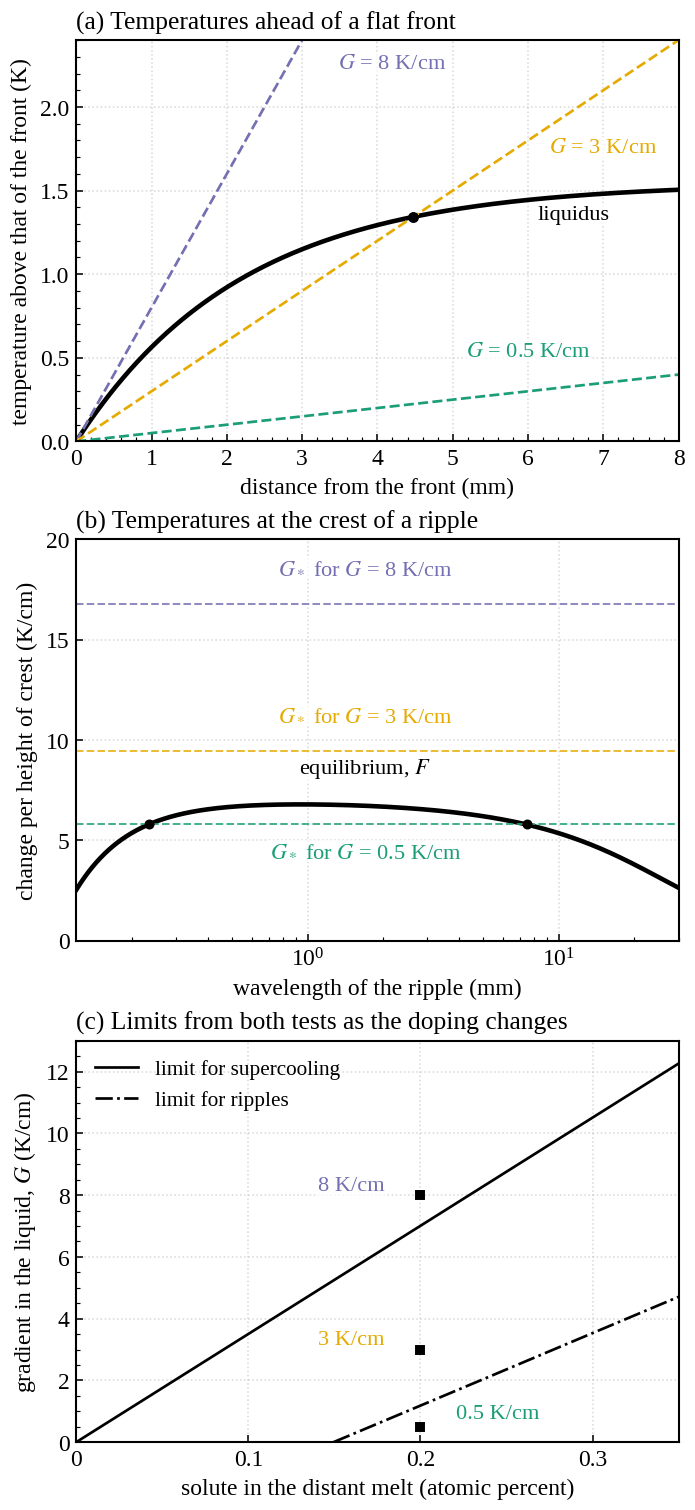

The figure models a silicon crystal with 0.2 atomic percent solute in the distant, unstirred melt, growing at a fixed 10 µm/s; material data are rough. Panel (b) tests the flat front against small ripples. Per unit height of a crest pointing into the melt, $G_*$ is the change in actual temperature and $F$ the change in equilibrium temperature, capillarity included. The front counts as stable if $G_*>F$ at every wavelength, assuming that breakdown sets in without oscillation.

Suppose the latent heat released at the front is deleted from the heat balance, while $F$, the conductivities and the three liquid gradients $G$ stay as they are. What does the ripple test now report?

**A.** The same three verdicts: with $G$ fixed, latent heat affects only the solid.

**B.** The front at 0.5 K/cm becomes stable, because a source of heat at the growing crest is gone.

**C.** The front at 3 K/cm becomes unstable, and the ripple limit stays clearly below the supercooling limit.

**D.** The front at 3 K/cm becomes unstable, and the ripple limit moves up to the supercooling limit.

**Answer: C.**

$G_*$ is linear in $G$, so the dashed lines in (b) reveal both its slope and its latent-heat term. From the upper two, the slope is $(16.8-9.4)/(8-3)\approx1.48$. Extrapolating to $G=0$ leaves $9.4-3\times1.48\approx5$ K/cm, which is the latent-heat term. Deleting it lowers all three lines by that amount. The yellow one drops to about 4.4 K/cm and now cuts the black curve; the purple one still clears it. The new limit is the peak of $F$ divided by 1.48, about 4.6 K/cm. Compare that with the solid line in (c) at 0.2 atomic percent.

**Why the others fail**

- **A:** The crest touches both phases, and $G_*$ is the average of the liquid and solid gradients, weighted by conductivity. At fixed $G$, latent heat has to leave through the crystal and steepens the gradient there. Removing it therefore lowers $G_*$.
- **B:** The sign is reversed. The teal line already cuts $F$ at the two black dots; lowering it moves these crossings apart and widens the band of wavelengths for which the test fails.
- **D:** Latent heat is only one of the differences between the tests. The factor 1.48 remains, because the melt conducts better than the crystal: even without latent heat, the solid gradient is steeper than $G$. With equal conductivities as well, $G_*$ would equal $G$, and the limit would rise to the peak of $F$, just short of the supercooling limit.

In (c), the deleted term amounts to a vertical shift of $5/1.48\approx3.4$ K/cm, the same at every doping level. Latent heat thus sets the offset of the dash-dotted line, while the conductivity ratio helps set its slope.